Fermi-liquid parameters of the asymmetric Anderson model

1. Model and premises

A single level with Coulomb repulsion U ≥ 0 is coupled to a band of conduction electrons:

H = Σ_kσ ξ_k c†_kσ c_kσ + Σ_σ ε_σ d†_σ d_σ + U d†_↑ d_↑ d†_↓ d_↓ + V Σ_kσ (c†_kσ d_σ + d†_σ c_kσ).  (1)

Energies are measured from the Fermi level. The spin index is σ = +1 for ↑ and −1 for ↓, and ε_σ = ε_d − σB/2, so that B is the Zeeman splitting in units of energy. With the density of states ρ per spin, Γ = πρV² is the half-width of the level at U = 0. The model is called asymmetric when ε_d ≠ −U/2.

Let n_σ be the ground-state expectation value of d†_σ d_σ. The charge, the magnetisation and the two susceptibilities of the level are

n_d = n_↑ + n_↓,  m = (n_↑ − n_↓)/2,  χc = −∂n_d/∂ε_d,  χs = ∂m/∂B,  (2)

with χc and χs taken at B = 0. A prime denotes d/dε_d at fixed U and Γ.

P1. The temperature is zero. The band is flat and symmetric about the Fermi level, and its width is sent to infinity at fixed ε_σ, U and Γ.

P2. The ground-state energy, after subtraction of a constant independent of the level energies, is a smooth function E(ε_↑, ε_↓), and χs > 0.

P3. An electron at the Fermi level of its spin scatters elastically, with the S-matrix exp(2iδ_σ). The phase shift obeys the Friedel sum rule for a flat, infinitely wide band, δ_σ = πn_σ.

P4. At B = 0 the elastic phase shift of a quasiparticle of small energy ε depends on ε and on the quasiparticle distribution as

δ_σ(ε) = δ₀ + α₁ε + α₂ε² − ∫ dω (φ₁ + φ_a ε + φ_b ω) Δf_−σ(ω) + …  (3)

Here Δf_−σ is the distribution of the opposite spin minus the step function that is filled up to zero energy. Each of ε, ω and ∫dω Δf counts as one power of a small energy, and (3) is taken to be complete to second order. It has no term with the distribution of the same spin and no product of two distributions, which expresses that a contact interaction does not act between electrons of equal spin.

P5. For transport, the level is coupled with equal amplitudes to two identical leads, and the band in (1) is their even combination. G is the linear conductance between the leads.

P6. For ε_↑, ε_↓ > 0 the perturbation series in V is an asymptotic expansion of E that may be differentiated term by term, uniformly for bounded U/ε_d.

2. Results

A. Under P1–P4, for any ε_d, the background phase is δ₀ = πn_d/2, and the two coefficients φ_a and φ_b are equal. Write φ_a = φ_b = φ₂/2. The four Fermi-liquid parameters are then fixed by the susceptibilities and their derivatives:

α₁/π = χs + χc/4,
φ₁/π = χs − χc/4,
α₂/π = −3χs′/4 − χc′/16,
φ₂/π = −χs′ + χc′/4.  (4)

B. With P5, the conductance in a small field is

G(B)/(2e²/h) = sin²δ₀ + C B² + O(B⁴),
C = π²χs² cos 2δ₀ − (π/4) χs′ sin 2δ₀.  (5)

C. With P6, the leading terms in the empty-orbital regime, ε_d ≫ Γ at bounded U/ε_d, are

δ₀ ≈ Γ/ε_d,  α₁ ≈ Γ/ε_d²,  α₂ ≈ Γ/ε_d³,
φ₁ ≈ 2Γ²U/[πε_d³(2ε_d + U)],
φ₂ ≈ 2Γ²U(8ε_d + 3U)/[πε_d⁴(2ε_d + U)²],
C ≈ 3Γ²/(4ε_d⁴).  (6)

D. The coefficient C is negative at the symmetric point and in the Kondo limit, and positive in the empty-orbital regime. It therefore changes sign as the level is raised from the first to the last.

3. Susceptibilities as derivatives of the energy

Let the subscripts 1 and 2 on E denote partial derivatives with respect to ε_↑ and ε_↓. Since ∂H/∂ε_σ = d†_σ d_σ, the Hellmann–Feynman theorem gives

n_↑ = E₁,  n_↓ = E₂.  (7)

Exchanging the two spin directions in (1) shows that E(ε_↑, ε_↓) = E(ε_↓, ε_↑). On the line ε_↑ = ε_↓ = ε_d, that is at B = 0, this implies

E₁ = E₂,  E₁₁ = E₂₂,  E₁₁₁ = E₂₂₂,  E₁₁₂ = E₁₂₂.

There are thus two independent second derivatives and two independent third derivatives. They can be traded for χs, χc, χs′ and χc′.

From ε_σ = ε_d − σB/2 one has ∂/∂ε_d = ∂₁ + ∂₂ and ∂/∂B = −(∂₁ − ∂₂)/2. Hence n_d = ∂E/∂ε_d and m = −∂E/∂B, and the definitions (2) become

χc = −(∂₁ + ∂₂)²E = −2(E₁₁ + E₁₂),
χs = −(1/4)(∂₁ − ∂₂)²E = −(E₁₁ − E₁₂)/2.  (8)

Solving for the second derivatives gives

E₁₁ = −χs − χc/4,  E₁₂ = χs − χc/4.  (9)

Now apply ∂₁ + ∂₂ to (8). Because E₁₁′ = E₁₁₁ + E₁₁₂ and E₁₂′ = E₁₁₂ + E₁₂₂ = 2E₁₁₂,

χc′ = −2(E₁₁₁ + 3E₁₁₂),  χs′ = −(E₁₁₁ − E₁₁₂)/2.

The solution of this pair is

E₁₁₁ = −3χs′/2 − χc′/8,  E₁₁₂ = χs′/2 − χc′/8.  (10)

4. Proof of A

The method is to compute one phase shift in two ways, for a family of states in which both the sum rule and the expansion (3) apply.

Set B = 0. The Hamiltonian conserves the total number N_σ of electrons of each spin, so the two spins can be filled to separate Fermi levels μ_↑ and μ_↓. The resulting state is the ground state of H − μ_↑N_↑ − μ_↓N_↓. In this operator the level energies are ε_d − μ_σ and the band energies are ξ_k − μ_σ. By P1 a shift of the band leaves it unchanged. The state therefore has the level occupations of the model (1) with Fermi level zero and ε_σ = ε_d − μ_σ.

A spin-up quasiparticle of energy μ_↑ lies at its own Fermi level. By P3 and (7) its phase shift is

δ_↑(μ_↑) = πE₁(ε_d − μ_↑, ε_d − μ_↓).

By P2 the right side has a Taylor expansion, which to second order reads

δ_↑(μ_↑)/π = E₁ − E₁₁μ_↑ − E₁₂μ_↓ + E₁₁₁μ_↑²/2 + E₁₁₂μ_↑μ_↓ + E₁₂₂μ_↓²/2,  (11)

with all derivatives taken at ε_↑ = ε_↓ = ε_d.

The same phase shift follows from (3). For μ_↓ > 0 the function Δf_↓ equals 1 between 0 and μ_↓, and for μ_↓ < 0 it equals −1 between μ_↓ and 0. It vanishes elsewhere. In both cases the integral in (3) becomes the oriented integral of the bracket from 0 to μ_↓. With ε = μ_↑,

δ_↑(μ_↑) = δ₀ + α₁μ_↑ − φ₁μ_↓ + α₂μ_↑² − φ_a μ_↑μ_↓ − φ_b μ_↓²/2.  (12)

The two Fermi levels are independent, so (11) and (12) agree coefficient by coefficient:

δ₀ = πE₁,  α₁ = −πE₁₁,  φ₁ = πE₁₂,
α₂ = πE₁₁₁/2,  φ_a = −πE₁₁₂,  φ_b = −πE₁₂₂.  (13)

The first of these is δ₀ = πn_d/2. The spin symmetry E₁₁₂ = E₁₂₂ gives φ_a = φ_b, and therefore φ₂ = −2πE₁₁₂. Inserting (9) into the expressions for α₁ and φ₁ gives the first two lines of (4). Inserting (10) gives

α₂ = (π/2)(−3χs′/2 − χc′/8),  φ₂ = −2π(χs′/2 − χc′/8),

which are the last two lines. This proves A.

The relations (4) can be inverted:

πχs = (α₁ + φ₁)/2,  πχc = 2(α₁ − φ₁),
πχs′ = −(α₂ + φ₂/4),  πχc′ = 3φ₂ − 4α₂.  (14)

Differentiating the first two lines of (4) and comparing with the last two also shows that the second-order parameters follow from the first-order ones:

φ₂ = −φ₁′,  α₂ = −α₁′/2 + φ₂/4.  (15)

5. Proof of B

By the argument of section 4, the level energies ε_σ = ε_d − σB/2 give the same Fermi-level phase shifts as the choice μ_σ = σB/2 at zero field. Put μ_↑ = B/2 and μ_↓ = −B/2 in (12). The linear terms add up to (α₁ + φ₁)B/2. The quadratic terms are

α₂B²/4 + φ₂B²/8 − φ₂B²/16 = (α₂ + φ₂/4)B²/4.

The result for spin down follows from B → −B. With (14),

δ_σ = δ₀ + σπχs B − (π/4)χs′B² + O(B³).  (16)

Equation (16) can also be obtained without P4. The energy is even in B, so E(B) = E(0) − χsB²/2 + O(B⁴). Differentiation with respect to B and ε_d gives m = χsB + O(B³) and n_d(B) = n_d(0) − χs′B²/2 + O(B⁴). The sum rule δ_σ = π(n_d/2 + σm) then reproduces (16).

To relate the phase shifts to G, note that the odd combination of the two leads does not couple to the level, so its S-matrix is 1. The even combination has the S-matrix exp(2iδ_σ). A wave incident from one lead is a superposition of the two combinations with equal weights, and its amplitude in the other lead is t_σ = [exp(2iδ_σ) − 1]/2. Thus |t_σ|² = sin²δ_σ. The scattering at the Fermi level is elastic by P3, so the Landauer formula at zero temperature applies:

G = (e²/h)(sin²δ_↑ + sin²δ_↓).  (17)

For a small change η of the phase,

sin²(δ₀ + η) = sin²δ₀ + η sin 2δ₀ + η² cos 2δ₀ + O(η³).

By (16) the average of η over the two spins is −(π/4)χs′B², and the average of η² is π²χs²B², both to order B². Inserting these into (17) gives the coefficient C of (5). Reversing B exchanges δ_↑ and δ_↓, so G is even in B and the remainder is of order B⁴. This proves B. In terms of the Fermi-liquid parameters, (14) turns the coefficient into

C = [(α₁ + φ₁)² cos 2δ₀ + (α₂ + φ₂/4) sin 2δ₀]/4.  (18)

The first term comes from the splitting of the two phase shifts by the magnetisation. The second comes from their common shift, which is the change of the level charge in the field.

6. The level without repulsion

At U = 0 the two spins are independent. The spectral density of the level is the Lorentzian (Γ/π)/[(ω − ε_σ)² + Γ²], and its integral over ω < 0 is

n_σ = 1/2 − (1/π) arctan(ε_σ/Γ).  (19)

Since n_↑ does not depend on ε_↓, the mixed derivatives of E vanish, and (13) gives φ₁ = φ₂ = 0. The remaining quantities are

χs = χc/4 = Γ/[2π(ε_d² + Γ²)],
α₁ = Γ/(ε_d² + Γ²),  α₂ = Γε_d/(ε_d² + Γ²)².

From cot δ₀ = ε_d/Γ one finds cos 2δ₀ = (ε_d² − Γ²)/(ε_d² + Γ²) and sin 2δ₀ = 2Γε_d/(ε_d² + Γ²). Equation (18) then gives

C = Γ²(3ε_d² − Γ²)/[4(ε_d² + Γ²)³].  (20)

For ε_d > 0 this changes sign at ε_d = Γ/√3, where δ₀ = π/3 and n_d = 2/3.

The coefficient C of (20), in units of 1/Γ², is plotted against ε_d/Γ at U = 0, together with the magnetisation and charge terms of (18). The magnetisation term is negative for ε_d < Γ, while the charge term is positive for all ε_d > 0 and outweighs it beyond ε_d = Γ/√3. Their sum rises from −1/(4Γ²) at the symmetric point through zero to a maximum at ε_d = Γ, and stays positive as it decays towards the empty-orbital regime.

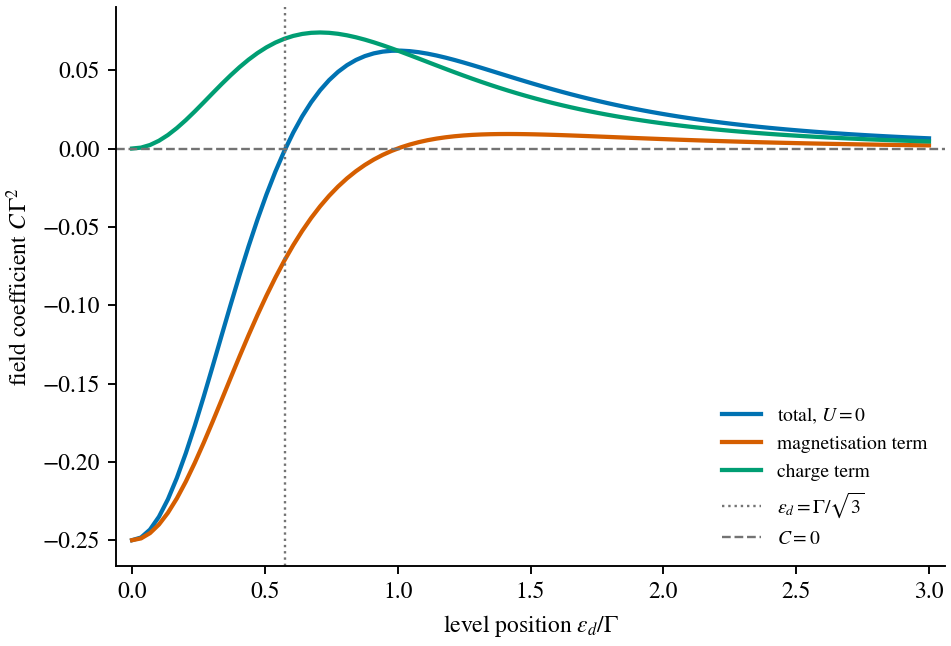

7. Proof of C: the empty-orbital regime

For ε_↑, ε_↓ > 0 the ground state at V = 0 is the filled Fermi sea with an empty level. The part of E that survives at U = 0 is known from (19), so it remains to find the part that depends on U.

Each action of the hybridisation changes the level occupation by one, so odd orders in V do not contribute to the energy. In second order the intermediate state has one electron on the level, and U does not appear. In fourth order there are three intermediate states. The first and the third have a singly occupied level, and the middle one has an empty or a doubly occupied level. The normalisation term of fourth order is built from singly occupied states. Hence U first enters through the doubly occupied middle state.

Such a state has a spin-up hole at ξ_k < 0 and a spin-down hole at ξ_q < 0. Put x = ε_↑ − ξ_k and y = ε_↓ − ξ_q, so that its excitation energy is x + y + U. It is reached by moving the two electrons in either order. The two hopping operators are bilinear in fermions and belong to different spins, so they commute, and the two amplitudes add to V²(1/x + 1/y). The same factor arises on the way back. The contribution of this state to the energy is

−V⁴(1/x + 1/y)²/(x + y + U).

Subtracting its value at U = 0 leaves V⁴w(x, y), where

w(x, y) = U(x + y)/[x²y²(x + y + U)].  (21)

Each sum over hole states, multiplied by V², becomes Γ/π times an integral, so

E = E(U = 0) + (Γ/π)² ∫ dx ∫ dy w(x, y) + O(Γ³),

with x running from ε_↑ to ∞ and y from ε_↓ to ∞. The integral converges because w ≤ U/(x²y²).

Differentiate with respect to ε_↑, which appears in the lower limit of the x integral. For ε_σ ≫ Γ, equation (19) gives Γ/(πε_σ) + O(Γ³), with no term of order Γ². Therefore

n_↑ = Γ/(πε_↑) − (Γ/π)² K(ε_↑, ε_↓) + O(Γ³),  (22)

where K(x, y) is the integral of w(x, z) over z from y to ∞. With p(x) = 1/x − 1/(x + U), the partial fractions of the integrand are

w(x, z) = p/z² + p²[1/z − 1/(z + x + U)],

and the integral is

K(x, y) = p/y + p² ln[(x + y + U)/y].  (23)

Equation (13) requires K and its first two derivatives with respect to x, written K₁ and K₁₁, at x = y = ε_d. Introduce

s = 2ε_d + U,  L = ln(s/ε_d),
p = 1/ε_d − 1/(ε_d + U),
p′ = −1/ε_d² + 1/(ε_d + U)²,
p″ = 2/ε_d³ − 2/(ε_d + U)³.

The first and second x derivatives of the logarithm in (23) are 1/s and −1/s² at this point, so

K = p/ε_d + p²L,
K₁ = p′/ε_d + 2pp′L + p²/s,
K₁₁ = p″/ε_d + 2(p′² + pp″)L + 4pp′/s − p²/s².  (24)

The derivative of K with respect to y is −w. On the line x = y = ε_d, the function w and its total derivative are

w₀ = 2U/(ε_d³s),  w₀′ = −2U(8ε_d + 3U)/(ε_d⁴s²).  (25)

Now insert E₁ = n_↑ from (22) into (13), and use φ₂ = −φ₁′ from (15). Up to terms of order Γ³,

δ₀ = Γ/ε_d − (Γ²/π)K,
α₁ = Γ/ε_d² + (Γ²/π)K₁,
α₂ = Γ/ε_d³ − (Γ²/π)K₁₁/2,
φ₁ = (Γ²/π)w₀,
φ₂ = −(Γ²/π)w₀′.  (26)

The leading terms are those listed in (6). The interaction parameters begin one order in Γ later than α₁ and α₂. At leading order φ₁/α₁ = [Γ/(πε_d)] · 2U/(2ε_d + U), which is less than 2Γ/(πε_d).

In (18), cos 2δ₀ = 1 + O(Γ²) and sin 2δ₀ = 2δ₀ + O(Γ³). Through order Γ³ the two terms in the bracket are

(α₁ + φ₁)² cos 2δ₀ = Γ²/ε_d⁴ + (2Γ³/π)(K₁ + w₀)/ε_d²,
(α₂ + φ₂/4) sin 2δ₀ = 2Γ²/ε_d⁴ − (2Γ³/π)[K/ε_d³ + (K₁₁/2 + w₀′/4)/ε_d].

Their sum gives

C = [3Γ²/(4ε_d⁴)] [1 − κΓ/(πε_d) + O(Γ²/ε_d²)],
κ = (2/3)[ε_d²K − ε_d³(K₁ + w₀) + ε_d⁴(K₁₁/2 + w₀′/4)].  (27)

The dimensionless number κ depends on the ratio U/ε_d and vanishes at U = 0, where (27) agrees with the expansion of (20). At leading order one third of C comes from the magnetisation and two thirds from the change of charge. This completes the proof of C.

8. Proof of D: the change of sign

Apply the particle–hole transformation d_σ → d†_σ, c_kσ → −c†_qσ, where q is the band state with ξ_q = −ξ_k. By P1 the band is mapped onto itself. The hybridisation and U keep their form, and each level energy ε_σ is replaced by −U − ε_σ. Hence

n_σ(ε_↑, ε_↓) = 1 − n_σ(−U − ε_↑, −U − ε_↓).

At the symmetric point ε_d = −U/2 and B = 0 this gives n_σ = 1/2 and δ₀ = π/2. One differentiation shows that χs and χc are even functions of ε_d + U/2. Their derivatives therefore vanish at that point, and (4) and (5) give

α₂ = φ₂ = 0,  C = −π²χs² < 0.

Define the Kondo limit by n_d → 1 with χs′/χs² bounded. Then δ₀ → π/2, and

C/(π²χs²) = cos 2δ₀ − [χs′/(4πχs²)] sin 2δ₀ → −1.

So C is negative in this limit away from the symmetric point as well.

Now let ε_d grow at fixed U and Γ. Both Γ/ε_d and U/ε_d tend to zero, and by (27) C is positive for sufficiently large ε_d. By P2, C is a continuous function of ε_d. The intermediate value theorem then gives at least one change of sign between the symmetric point and the empty-orbital regime. This proves D.

By (5), a zero of C satisfies

4πχs² cos 2δ₀ = χs′ sin 2δ₀.

Suppose that at the zero 0 < n_d < 1 and χs′ < 0. The right side is then negative, so cos 2δ₀ < 0 and π/4 < δ₀ < π/2. Under these conditions the sign changes at an intermediate occupation, 1/2 < n_d < 1. The value n_d = 2/3 found for U = 0 is an instance.

9. Numerical illustration

Take a model of a semiconductor quantum dot whose level is held above the Fermi energy by a gate. The assumed parameters are ε_d = 2 meV, Γ = 0.1 meV and U = 4 meV, so that ε_d/Γ = 20. Equations (24)–(26), truncated after order Γ², give the phase and the Fermi-liquid parameters of this model:

δ₀ = 0.0490 rad, corresponding to n_d = 0.0312,
α₁ = 0.0240 meV⁻¹,
φ₁ = 3.98 × 10⁻⁴ meV⁻¹,
α₂ = 0.0118 meV⁻²,
φ₂ = 6.96 × 10⁻⁴ meV⁻².

The ratio φ₁/α₁ is 0.0166. By (14) the corresponding susceptibilities and their slopes are

χs = 0.00389 meV⁻¹,  χc = 0.0150 meV⁻¹,
χs′ = −0.00381 meV⁻²,  χc′ = −0.0144 meV⁻².

With these values the magnetisation term of (5) is 1.49 × 10⁻⁴ meV⁻². The charge term is about twice as large, 2.93 × 10⁻⁴ meV⁻². Their sum is C = 4.41 × 10⁻⁴ meV⁻².

The expansion (27) has κ = 3.57 and gives C = 4.42 × 10⁻⁴ meV⁻², which agrees with this sum to within one per cent. In that expansion the repulsion lowers C by 5.7 per cent from the leading value 3Γ²/(4ε_d⁴) = 4.69 × 10⁻⁴ meV⁻².

At zero field the conductance is G/(2e²/h) = sin²δ₀ = 0.00240. For a Zeeman splitting B = 0.2 meV, equation (5) gives a change ΔG/(2e²/h) = CB² = 1.77 × 10⁻⁵. Inserting the occupations (22) at ε_σ = ε_d − σB/2 into the sum rule and (17), without expanding in B, gives 1.77 × 10⁻⁵, again within one per cent. The field raises the conductance of the model dot by 0.74 per cent, a change opposite in sign to that in the Kondo limit.